Follow one silicon atom from diamond into denser beta-tin, at the volumes where LDA places the transition. PBE charges more for this trip than LDA does. The upper panel breaks down the surcharge for an atom that travels with four valence electrons, its ten core electrons replaced by a pseudopotential. The next calculation should send it with all fourteen.

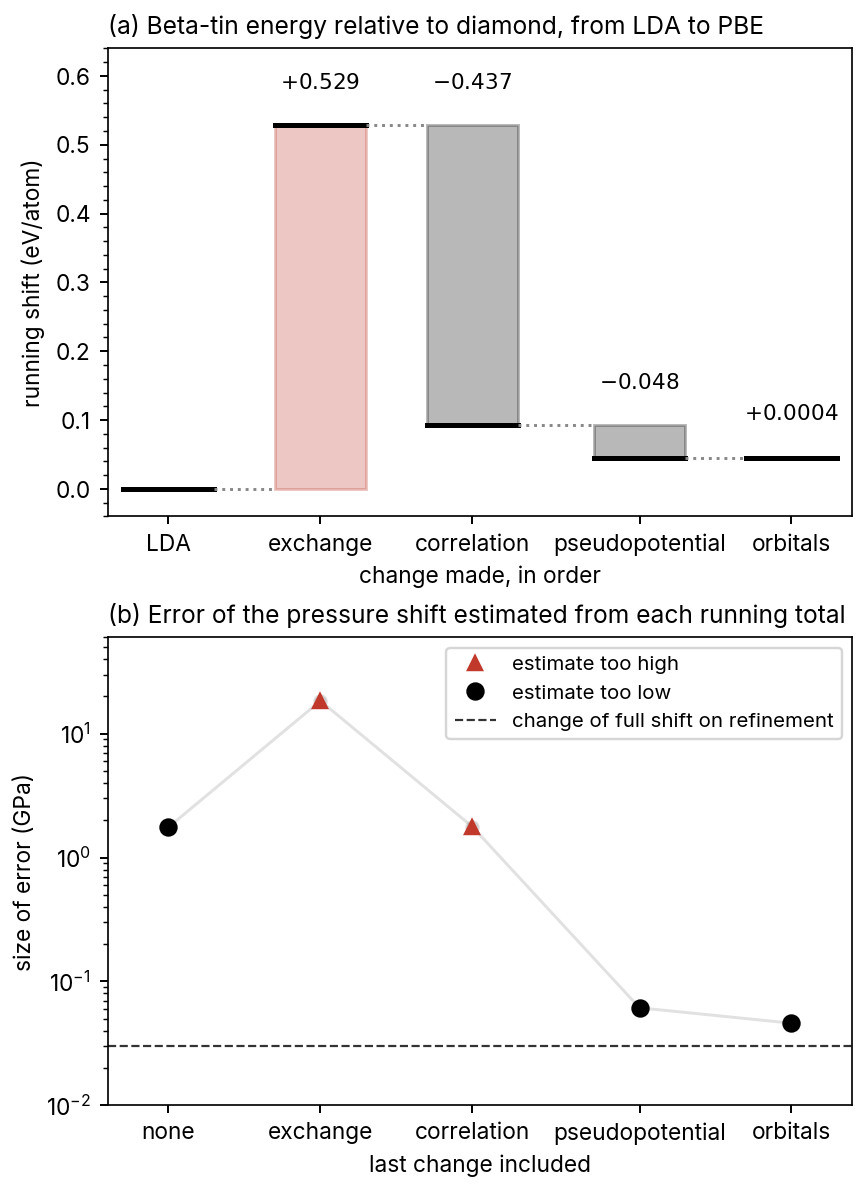

The case for this rests on two markers in (b): "none" and "correlation". Compare their heights, then their shapes. Errors here are measured against the difference between the full PBE and LDA transition pressures, for static nuclei. Correcting only the valence exchange and correlation therefore misses by as much as correcting nothing, but on the other side. The pseudopotential step repairs this, and its size may depend on how the pseudopotentials were built.

**Runs**

1. Compute self-consistent all-electron energies for both phases with LDA and PBE, at 18.134 Å³/atom (diamond) and 13.930 Å³/atom (beta-tin, $c/a=0.55$).
2. Subtract the LDA cost of the trip from the PBE cost.
3. Evaluate PBE exchange and correlation on the all-electron LDA densities. What remains of the total is orbital relaxation, now including the core.

**Precision**

The volume drop of 4.204 Å³/atom converts 0.005 eV/atom into

$$\frac{0.005\times160.2}{4.204}=0.19\ \text{GPa}.$$

Converging the surcharge to 0.005 eV/atom is enough, since the pseudopotential bar in (a) is almost ten times taller.

**Decision**

Mark the new total on the axis of (a).

- **At the last black line:** the pseudopotentials gave the right total. If run 3 lands there too, their bar equals the net effect of all that the smooth valence density omits: the core electrons and the valence electrons' true shape near the nuclei.
- **At the line above "correlation":** the pseudopotential step took the total away from the all-electron answer, and the predicted pressure shift roughly doubles.
- **Elsewhere:** repeat the valence-only trip with a second pseudopotential construction before assigning any physical meaning to the bars.